# Step flow or islands: the critical terrace width

**Student:** A vicinal surface grows by step flow when its terraces are narrow and by islands when they are wide. Where is the border?

**Lecturer:** We need premises first.

1. The steps are straight, parallel and a distance $L$ apart. Atoms land at a rate $F$ per site, and none desorb (complete condensation).
2. Adatoms diffuse with constant $D$. Both steps bounding a terrace absorb every adatom that reaches them, so the adatom density vanishes there.
3. Clusters of up to $i$ atoms are in equilibrium with the local adatom density. A cluster of $i+1$ atoms is stable and counts as an island. Clusters of two or more atoms are immobile, and they grow by capturing adatoms, not by direct hits from the beam.
4. Until islands form, nucleation takes a share of the adatoms that we leave out of the balance.

For units, let $\Omega$ be the area per surface site and $\ell=\sqrt{\Omega}$ the unit of length. Then $L$ is a pure number, densities are per site, and $D$ and $F$ are both in inverse seconds.

**Student:** But the steps move. How can you speak of a fixed terrace?

**Lecturer:** I move with the steps. Let them advance at speed $v$ in the $+x$ direction. In their frame

$$\frac{\partial n}{\partial t}=D\frac{\partial^2 n}{\partial x^2}+v\frac{\partial n}{\partial x}+F .$$

Take the steady state and drop the drift term for now. Then $Dn''=-F$ with $n(0)=n(L)=0$. Integrating twice gives $n=-Fx^2/(2D)+c_1x+c_2$. The boundary conditions give $c_2=0$ and $c_1=FL/(2D)$, hence

$$n(x)=\frac{F}{2D}\,x(L-x).$$

**Student:** And the term you dropped?

**Lecturer:** The slope at the edges is $\pm FL/(2D)$, so each step receives $FL/2$ atoms per unit length and time from either side, $FL$ in all. One atom fills one unit of area, so $v=FL$. On our solution $|n'|\le FL/(2D)$, and therefore

$$\frac{v|n'|}{F}\le\frac{FL^2}{2D}.$$

Our fifth premise is thus $FL^2/D\ll1$. It also makes the adatoms dilute, since the largest density, at mid-terrace, is $FL^2/(8D)$.

## The nucleation rate

**Student:** Now you need the density of critical clusters. You can't get that from the diffusion equation.

**Lecturer:** No, it comes from premise 3. Give an isolated adatom on a site the statistical weight $z$ relative to an empty site. Let $E_i\ge0$ be the energy needed to separate a critical cluster into $i$ isolated adatoms, and let $C_i$ be the number of distinct cluster configurations per site with that energy. If each atom has the same vibrational factor in the cluster as alone, the weight of a critical cluster per site is $C_i z^i e^{E_i/k_BT}$. In the dilute limit densities equal weights, so $n=z$ and

$$n_i=C_i\,n^i\,e^{E_i/k_BT},\qquad C_1=1,\quad E_1=0 .$$

An island is born when a critical cluster captures one more adatom. With a dimensionless capture number $\sigma_i$, the birth rate per site is

$$J=\sigma_i D\,n\,n_i=\kappa_i D\,n^{i+1}e^{E_i/k_BT},\qquad \kappa_i=\sigma_iC_i .$$

We take $\kappa_i$ as constant.

**Student:** For $i=1$ both partners move. Shouldn't there be a factor of 2?

**Lecturer:** The relative diffusion constant is $2D$, but the density of unordered pairs is $n^2/2$. The two factors cancel, and $J=\sigma_1Dn^2$ stands.

## What counts as one island too many?

**Student:** Here is my real objection. A terrace is a very long strip. If $J>0$, a long enough strip collects an island however narrow it is. So there is no critical width.

**Lecturer:** The total number on the strip can't be the criterion. We need a length along the step and a time.

The time is $1/F$. In that time a step advances by $vt=FL/F=L$, so it sweeps one terrace width and one layer is completed. An island born on the terrace is reached by the advancing step within that time.

For the length, ask how far along the step an island disturbs the adatoms. Let $y$ run along the step, and write the density as the island-free profile plus $\delta n$. Beyond the island, in the quasi-static limit, the deposition term cancels and

$$\frac{\partial^2\delta n}{\partial x^2}+\frac{\partial^2\delta n}{\partial y^2}=0,\qquad \delta n=0\ \text{at}\ x=0,L .$$

The solutions that decay away from the island are sums of $\sin(m\pi x/L)\,e^{-m\pi|y|/L}$ with $m=1,2,\dots$ The slowest decays as $e^{-\pi|y|/L}$. The range of the disturbance is thus proportional to $L$.

**Student:** Proportional to $L$, fine. But you'll now pick exactly $L$.

**Lecturer:** As a convention, yes. I define $L_c$ as the width at which one nucleus is expected on a patch $L\times L$ during the growth of one layer, computed with the island-free profile. If you prefer a patch of length $cL$, the expected number is multiplied by $c$. We can see at the end what that does.

## The count

**Student:** Then insert the mean adatom density and finish.

**Lecturer:** The rate contains $n^{i+1}$, so we average that power, not $n$. The expected number on the patch is

$$\mathcal N=\frac{L}{F}\int_0^L J\,dx
=\frac{\kappa_iD}{F}\,e^{E_i/k_BT}\,L\left(\frac{F}{2D}\right)^{i+1}\int_0^L[x(L-x)]^{i+1}dx .$$

Set $x=Lu$. The integral becomes a beta function:

$$L^{2i+3}\int_0^1u^{i+1}(1-u)^{i+1}du=L^{2i+3}\,\frac{[(i+1)!]^2}{(2i+3)!}.$$

Collecting powers of $D/F$ gives $1-(i+1)=-i$, so

$$\mathcal N=\kappa_i\,\frac{[(i+1)!]^2}{2^{i+1}(2i+3)!}\left(\frac{F}{D}\right)^{i}e^{E_i/k_BT}\,L^{2i+4}.$$

**Student:** How wrong would my mean density have been?

**Lecturer:** For $i=1$ the mean of $n$ is $FL^2/(12D)$, and the mean of $n^2$ is $6/5$ times the square of that. Your count would be low by this factor. The powers of $L$, $D$ and $F$ would be the same.

Now set $\mathcal N=1$ and solve for $L$:

$$\boxed{L_c=A_i\left(\frac{D}{F}\right)^{\frac{i}{2i+4}}\exp\!\left[-\frac{E_i}{(2i+4)k_BT}\right],\qquad
A_i=\left[\frac{2^{i+1}(2i+3)!}{\kappa_i[(i+1)!]^2}\right]^{\frac1{2i+4}}}$$

Without the prefactor this is the scaling law $L_c\sim(D/F)^{i/(2i+4)}e^{-E_i/[(2i+4)k_BT]}$. For $i=1$,

$$L_c=\left(\frac{5!}{\kappa_1}\right)^{1/6}\left(\frac DF\right)^{1/6}.$$

**Student:** The minus sign bothers me. Strong binding should be good for growth.

**Lecturer:** It is good for islands. At a given adatom density, a larger $E_i$ means more critical clusters and more nuclei. The terrace must then be narrower to keep $\mathcal N$ at one.

**Student:** And your arbitrary patch length?

**Lecturer:** A patch of length $cL$ multiplies $\mathcal N$ by $c$, and hence $L_c$ by $c^{-1/(2i+4)}$. For $i=1$, doubling the patch multiplies $L_c$ by 0.891. The exponents of $D/F$ and of the Boltzmann factor don't depend on $c$.

**Student:** Is the border sharp, then?

**Lecturer:** Divide $\mathcal N$ by its value at $L_c$:

$$\mathcal N=\left(\frac{L}{L_c}\right)^{2i+4}.$$

This is a smooth function, but a steep one. For $i=1$, halving the terrace width divides the expected number by $2^6$. Step flow corresponds to $L<L_c$ and island nucleation to $L>L_c$.

**Student:** What does heating do?

**Lecturer:** Let $D=D_0e^{-E_m/k_BT}$ with a migration barrier $E_m>0$ and constant $D_0$. Then

$$L_c=A_i\left(\frac{D_0}{F}\right)^{\frac{i}{2i+4}}\exp\!\left[-\frac{iE_m+E_i}{(2i+4)k_BT}\right].$$

At fixed $i$ and $F$, $L_c$ rises with temperature, so heating favours step flow.

## One surface, two deposition rates

**Student:** Show me a case where changing the rate alone changes the growth mode.

**Lecturer:** Take a vicinal (111) face of a model fcc metal at 400 K, with terraces 20 nm wide. We deposit at 0.01 and then at 1 monolayers per second. The model's assumed parameters are a nearest-neighbour distance $a=$ 0.28 nm, an attempt frequency $\nu=$ 5 × 10¹² s⁻¹, a barrier $E_m=$ 0.25 eV, a critical size $i=1$ and $\kappa_1=$ 3.

The adatom sites form a triangular lattice with $\Omega=\sqrt3a^2/2$, so $\ell=$ 0.261 nm. Let adatoms hop at the total rate $\Gamma=\nu e^{-E_m/k_BT}$ to any of six neighbouring sites with equal probability. Successive hops are independent, so the mean square displacement is $\Gamma a^2t$. In two dimensions it equals $4Dt$ when $D$ is in ordinary units. Dividing $\Gamma a^2/4$ by $\ell^2=\Omega$ gives, in our units,

$$D=\frac{\Gamma}{2\sqrt3}.$$

Its value is 1.02 × 10⁹ s⁻¹. The prefactor is $A_1=(5!/\kappa_1)^{1/6}=$ 1.85. The rest follows from the formula for $i=1$, with $L_c$ multiplied by $\ell$ to convert it to nanometres.

| Rate (monolayers/s) | $D/F$ | $L_c/\ell$ | $L_c$ (nm) | $\mathcal N$ on the given terrace |
|---:|---:|---:|---:|---:|
| 0.01 | 1.02 × 10¹¹ | 126 | 32.9 | 0.0500 |
| 1 | 1.02 × 10⁹ | 58.7 | 15.3 | 5.00 |

At the lower rate the terrace is narrower than $L_c$, and the model grows by step flow. At the higher rate it is wider than $L_c$, and islands nucleate.

The critical terrace width $L_c$, in nanometres, is plotted against the deposition rate $F$ at 400 K, with $i=1$ and the model's other parameters held at the values above. Below the curve the surface grows by step flow, and above it islands nucleate. The curve falls through the given width of 20 nm at 0.200 monolayers per second, between our two rates.

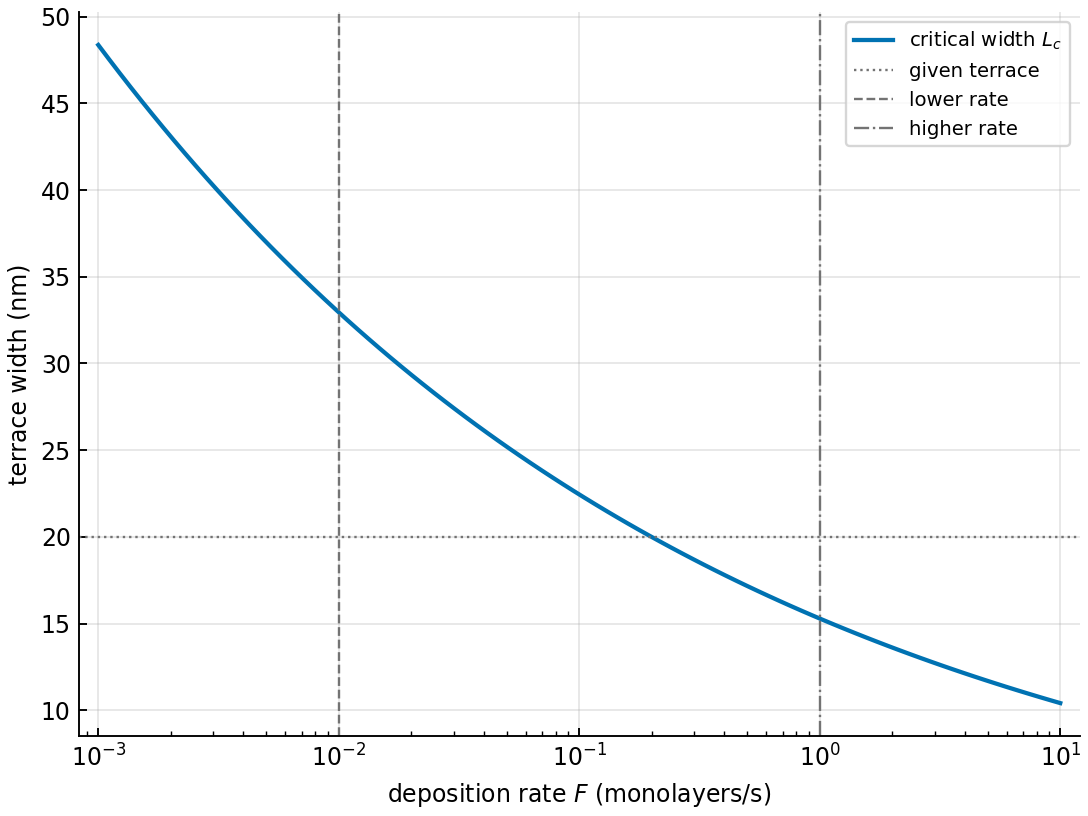

**Student:** Your last entry exceeds one. Don't those islands eat the adatoms you used to predict them?

**Lecturer:** They do. The entry was computed with the island-free profile, so it tells us that the criterion is exceeded. It isn't a count of the islands that grow.

**Student:** And the drift you dropped?

**Lecturer:** At the higher rate, $FL^2/D=$ 5.76 × 10⁻⁶ for this terrace. The drift term is at most half that fraction of the deposition term, so the fifth premise holds at both rates.

**Student:** How much of this depends on your assumed barrier?

**Lecturer:** The widths themselves do. Their ratio depends on the rates and on $i$:

$$\frac{L_c(F_1)}{L_c(F_2)}=\left(\frac{F_2}{F_1}\right)^{\frac{i}{2i+4}}.$$

Here it is 2.15. The barrier, the attempt frequency and $\kappa_1$ all cancel, because they are the same at both rates.